Lecturer: Here is the problem. A thick, flat GaN crystal is etched by a uniform beam of singly charged Ar⁺ ions with current density j = 0.5 mA/cm². Write A for gallium and B for nitrogen. The bulk atomic fractions are xA = xB = 1/2, and when the beam is switched on at time t = 0 the surface has this composition too.

We describe the crystal by a model with four assumed parameters, so the results belong to that model. The density of atoms, both species counted, is assumed to be n = 9 × 10²² cm⁻³ at any composition. The ions keep a surface layer of assumed thickness L = 2 nm uniformly mixed, with atomic fractions cA and cB, where cA + cB = 1. Each ion removes on average YA cA gallium atoms and YB cB nitrogen atoms from this layer. The coefficients are assumed to be YA = 0.25 and YB = 0.6, independent of composition, time and current density. No atoms diffuse between the layer and the bulk, no removed atom returns, and no argon is retained.

(a) Find the steady composition of the surface and of the material that leaves it.

(b) Find the time constant of the approach to that state, and the initial and steady etch speeds.

(c) Find the depth etched and the numbers of Ga and N atoms removed per unit area after t₁ = 60 s.

(d) Find how long a fresh surface can be exposed before its nitrogen fraction falls to cmin = 0.45.

(e) A source is added that incorporates nitrogen atoms into the layer at a constant flux g, leaving n, L, YA and YB unchanged. Find the g that restores the bulk composition at the surface while the beam is on.

Student: Part (a) looks immediate. Nitrogen has the larger coefficient, so more nitrogen than gallium leaves, and that goes on until the surface is pure gallium.

Lecturer: A pure gallium surface would lose no nitrogen, since that loss is proportional to cB. It would still lose gallium, and so uncover fresh GaN. We need a balance that contains both the loss and the uncovering. With e the elementary charge, the ion flux is

Φ = j/e = (0.5 mA/cm²)/(1.60 × 10⁻¹⁹ C) = 3.12 × 10¹⁵ cm⁻² s⁻¹.

Define the removal coefficients

kA = YA Φ = 7.80 × 10¹⁴ cm⁻² s⁻¹,
kB = YB Φ = 1.87 × 10¹⁵ cm⁻² s⁻¹.

The fluxes of atoms leaving the surface are kA cA and kB cB, and their sum is

R = kA cA + kB cB.  (1)

The number of atoms per unit area in the layer is fixed at

Ns = nL = (9 × 10²² cm⁻³)(2 nm) = 1.80 × 10¹⁶ cm⁻².

Student: How can it be fixed? Atoms leave at the top, and you have forbidden diffusion from below.

Lecturer: The lower boundary moves. The surface recedes at the speed v = R/n, and a layer of fixed thickness travels with it. It therefore takes in nv = R atoms per unit area and time, and they arrive with the bulk fractions. Nitrogen enters at the rate xB R and leaves at the rate kB cB:

Ns dcB/dt = xB R − kB cB.  (2)

Insert (1) and use 1 − xB = xA:

Ns dcB/dt = xB kA cA − xA kB cB.  (3)

The gallium balance has the same right side with the opposite sign, so the two fractions keep their sum of 1.

In a steady state the right side of (3) vanishes. Marking steady values by ∞, we can write that condition in two ways:

(kA cA∞)/(kB cB∞) = xA/xB,
cA∞/cB∞ = (xA/xB)(kB/kA).  (4)

The first form says that the removed material has the bulk composition. The second says that the surface is enriched in the species with the smaller removal coefficient. With the abbreviation K = xB kA + xA kB and the condition that the fractions add up to 1,

cA∞ = xA kB/K,  cB∞ = xB kA/K.  (5)

Here K = 1.33 × 10¹⁵ cm⁻² s⁻¹, which gives cA∞ = 0.706 and cB∞ = 0.294. The surface holds 2.40 gallium atoms per nitrogen atom, while the removed material holds one of each. That answers (a).

Student: So nitrogen is removed preferentially, and yet equal amounts leave. Those statements seem to contradict each other.

Lecturer: The first concerns one atom and the second concerns the whole flux. A nitrogen atom in the layer leaves at the rate kB/Ns = 0.104 s⁻¹, and a gallium atom at the rate kA/Ns = 0.0433 s⁻¹. That preference persists. But the nitrogen has become scarcer by the same factor, so the fluxes are

kA cA∞ = 5.51 × 10¹⁴ cm⁻² s⁻¹,
kB cB∞ = 5.51 × 10¹⁴ cm⁻² s⁻¹.

Student: That could be a product of your uniformly mixed layer. Suppose the composition varies with depth.

Lecturer: Then take a slab that travels with the surface and reaches down into undisturbed bulk, so that no diffusive flux crosses its lower face. If the profile inside is steady, the slab's content of each species is constant. Each species must leave at the top as fast as it enters at the bottom, at the rates xA nv and xB nv. For v > 0 the removed material thus has the bulk composition, whatever the shape of the profile. If the removal fluxes are kA cA and kB cB, with the fractions taken at the surface, (4) follows again. The uniform mixing and the value of L enter when we ask for the time dependence.

Student: Then let me ask for it. You have shown that a steady state exists, but not that the surface gets there.

Lecturer: Put cA = 1 − cB into (3) and use (5):

Ns dcB/dt = xB kA − K cB = −K (cB − cB∞).

Since K is positive, a deviation from cB∞ of either sign decays. With cB = xB at t = 0, the solution is

cB(t) = cB∞ + (xB − cB∞) exp(−t/τ),  τ = Ns/K.  (6)

The time constant is

τ = (1.80 × 10¹⁶ cm⁻²)/(1.33 × 10¹⁵ cm⁻² s⁻¹) = 13.6 s.

Student: The weights in K look swapped. I would have paired xA with kA and xB with kB.

Lecturer: Raise cB by a small amount δ. The nitrogen loss rises by kB δ. The total flux (1) rises by (kB − kA) δ, so the surface recedes faster, and the fraction xB of that extra intake is nitrogen. The net restoring flux is

[kB − xB (kB − kA)] δ = (xA kB + xB kA) δ = K δ.

Your pairing gives a different quantity, the total flux from the fresh surface:

R₀ = xA kA + xB kB.

It equals K in this problem because xA = xB. For the steady total flux, insert (5) into (1):

R∞ = kA kB/K,  or  1/R∞ = xA/kA + xB/kB.  (7)

The two etch speeds are therefore

v₀ = R₀/n = (1.33 × 10¹⁵ cm⁻² s⁻¹)/(9 × 10²² cm⁻³) = 0.147 nm/s,
v∞ = R∞/n = (1.10 × 10¹⁵ cm⁻² s⁻¹)/(9 × 10²² cm⁻³) = 0.122 nm/s.

That completes (b).

Student: The etch slows down, but you chose nitrogen as the species that is easier to remove. Would the opposite choice speed it up?

Lecturer: Subtract the two fluxes over the common denominator K, and multiply the term kA kB by (xA + xB)² = 1. The numerator collects into a square:

R₀ − R∞ = xA xB (kB − kA)²/K.

The etch slows whenever the two coefficients differ, in either direction. With our parameters the speed drops by 17.0 percent.

For (c), note that R is linear in cB, so it relaxes with the same exponential:

R(t) = R∞ + (R₀ − R∞) exp(−t/τ).

Integrating v = R/n from 0 to t gives the depth

z(t) = v∞ t + (v₀ − v∞) τ [1 − exp(−t/τ)].  (8)

At t₁ = 60 s we have t₁/τ = 4.42, and

z = 7.34 nm + 0.34 nm = 7.68 nm.

The total number of atoms removed per unit area is nz = 6.91 × 10¹⁶ cm⁻².

Student: And by (4), half of those are nitrogen.

Lecturer: Equation (4) holds in the steady state, and the exposure includes the approach to it. The ratio of the nitrogen flux to the gallium flux is kB cB/(kA cA). By (6) it is 2.40 at t = 0, 1.41 at t = τ and 1.01 at t₁. To count the atoms, let MA and MB be the numbers of gallium and nitrogen atoms removed per unit area up to time t. Integrating (2) from 0 to t gives

Ns [cB(t) − xB] = xB nz − MB.

Define the nitrogen deficit of the layer as D = Ns [xB − cB(t)]. Since MA + MB = nz,

MB = xB nz + D,  MA = xA nz − D.  (9)

At t₁, equation (6) gives cB = 0.297, so

D = (1.80 × 10¹⁶ cm⁻²)(0.203) = 3.66 × 10¹⁵ cm⁻²,
MB = 3.82 × 10¹⁶ cm⁻²,
MA = 3.09 × 10¹⁶ cm⁻².

Student: Then more nitrogen than gallium has left after all. If I etch ten times as long, do I get ten times the excess?

Lecturer: For xA = xB the excess is MB − MA = 2D, and D is bounded because cB stays above cB∞. With cB∞ = kA/(kA + kB) from (5), the excess tends to

2Ns (1/2 − cB∞) = Ns (kB − kA)/(kB + kA) = 7.41 × 10¹⁵ cm⁻².

At t₁ it is already 7.32 × 10¹⁵ cm⁻², or 98.8 percent of that limit. Further etching carries the depleted layer deeper into the crystal. It also follows that further etching under the same beam cannot remove the depletion, because the layer is renewed as fast as it is taken away.

The gap between the nitrogen and gallium fluxes closes within a few τ, as you can see when both are plotted against time at j = 0.5 mA/cm². The nitrogen flux falls from 9.36 × 10¹⁴ cm⁻² s⁻¹ and the gallium flux rises from 3.90 × 10¹⁴ cm⁻² s⁻¹, both toward R∞/2 = 5.51 × 10¹⁴ cm⁻² s⁻¹. The area between the curves is the excess MB − MA = 2D, and almost all of it is collected early in the exposure.

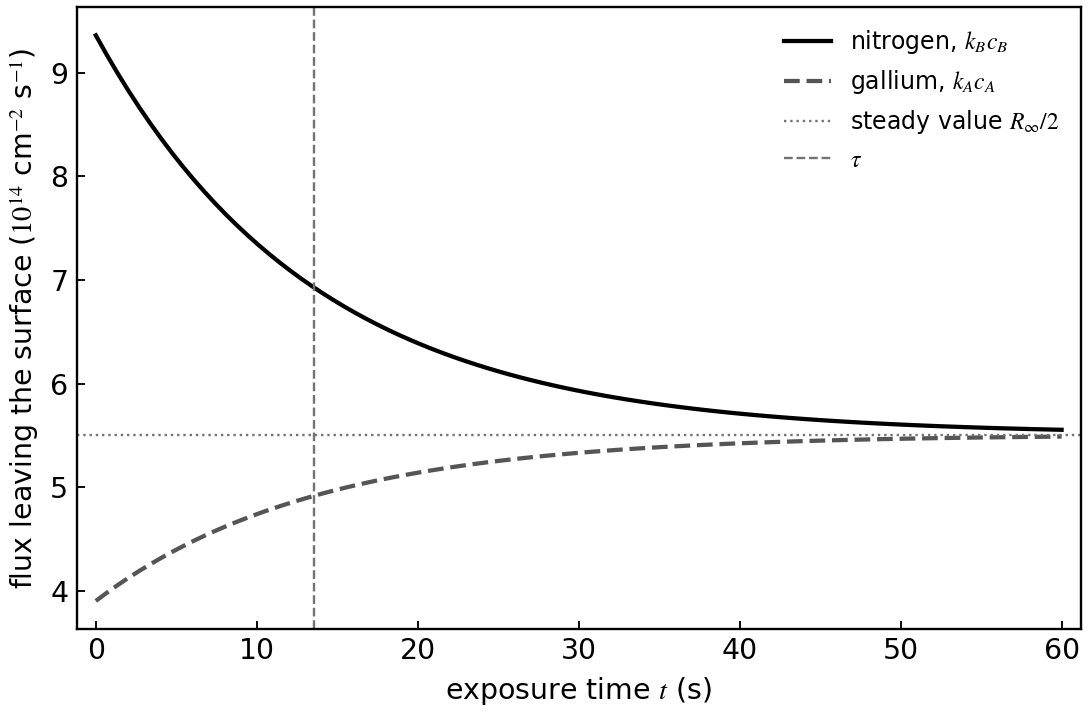

Student: Then I would avoid the depletion in the first place, by lowering the current or by chopping the beam into short pulses.

Lecturer: Both kA and kB are proportional to Φ, so the ion flux cancels from (5). In (6) the time appears in the combination

t/τ = (xB YA + xA YB) Φt/Ns.

The composition is thus set by the fluence Φt, the number of ions received per unit area. Half the current takes twice as long to reach the same composition, and by (8) it does so at the same depth. Between pulses the right side of (3) is zero, so nothing recovers, and the fluences of the pulses add.

What you can do is limit the fluence, which is part (d). For cmin between cB∞ and xB, solve (6) for the time at which cB = cmin:

tmax = τ ln[(xB − cB∞)/(cmin − cB∞)].  (10)

With our numbers,

tmax = (13.6 s) × ln(0.206/0.156) = 3.78 s.

This corresponds to a fluence of 1.18 × 10¹⁶ cm⁻², and by (8) to an etched depth of 0.544 nm.

Student: That is less than the thickness of the mixed layer. To etch deeper with a surface of bulk composition I need the source in (e). I suppose it has to replace all the nitrogen that leaves, so g = kB xB.

Lecturer: That would count the supply from the bulk as zero, although the surface still recedes. With the source, the net loss of atoms is R − g, so the speed is v = (R − g)/n. Provided R > g, the layer takes in R − g atoms per unit area and time from the bulk, and (2) becomes

Ns dcB/dt = g + xB (R − g) − kB cB = xA g + xB kA − K cB.  (11)

The steady nitrogen fraction is now (xB kA + xA g)/K. Set it equal to xB and use K − kA = xA (kB − kA). The required flux is

g* = xB (kB − kA) = 5.46 × 10¹⁴ cm⁻² s⁻¹,  (12)

or 0.175 incorporated nitrogen atoms per ion. With g = g*, the right side of (11) becomes −K (cB − xB). A depleted surface therefore returns to the bulk composition with the same time constant, τ = 13.6 s.

Student: You required R > g. Does that hold during the whole recovery?

Lecturer: Since kB > kA, the flux R grows with cB. Starting from the steady depleted surface, its smallest value is R∞ = 1.10 × 10¹⁵ cm⁻² s⁻¹, which exceeds g*. Once the surface is restored, the net flux is

R₀ − g* = xA kA + xB kB − xB (kB − kA) = kA,

so the etch speed is kA/n = 0.0867 nm/s. This is below the 0.122 nm/s of the depleted surface, so in this model the restoration costs etch speed.

Student: But now the surface has the bulk composition, and nitrogen leaves 2.40 times as fast as gallium in a steady state. That contradicts (4).

Lecturer: Equation (4) was derived for a steady, receding surface with removal fluxes kA cA and kB cB and with no supply other than the uncovering of bulk material. The source breaks the last premise. Subtract what it supplies, and the net nitrogen flux is kB xB − g* = kA xB, against a gallium flux kA xA. The net ratio of gallium to nitrogen is xA/xB, so the material that the crystal itself loses again has the bulk composition.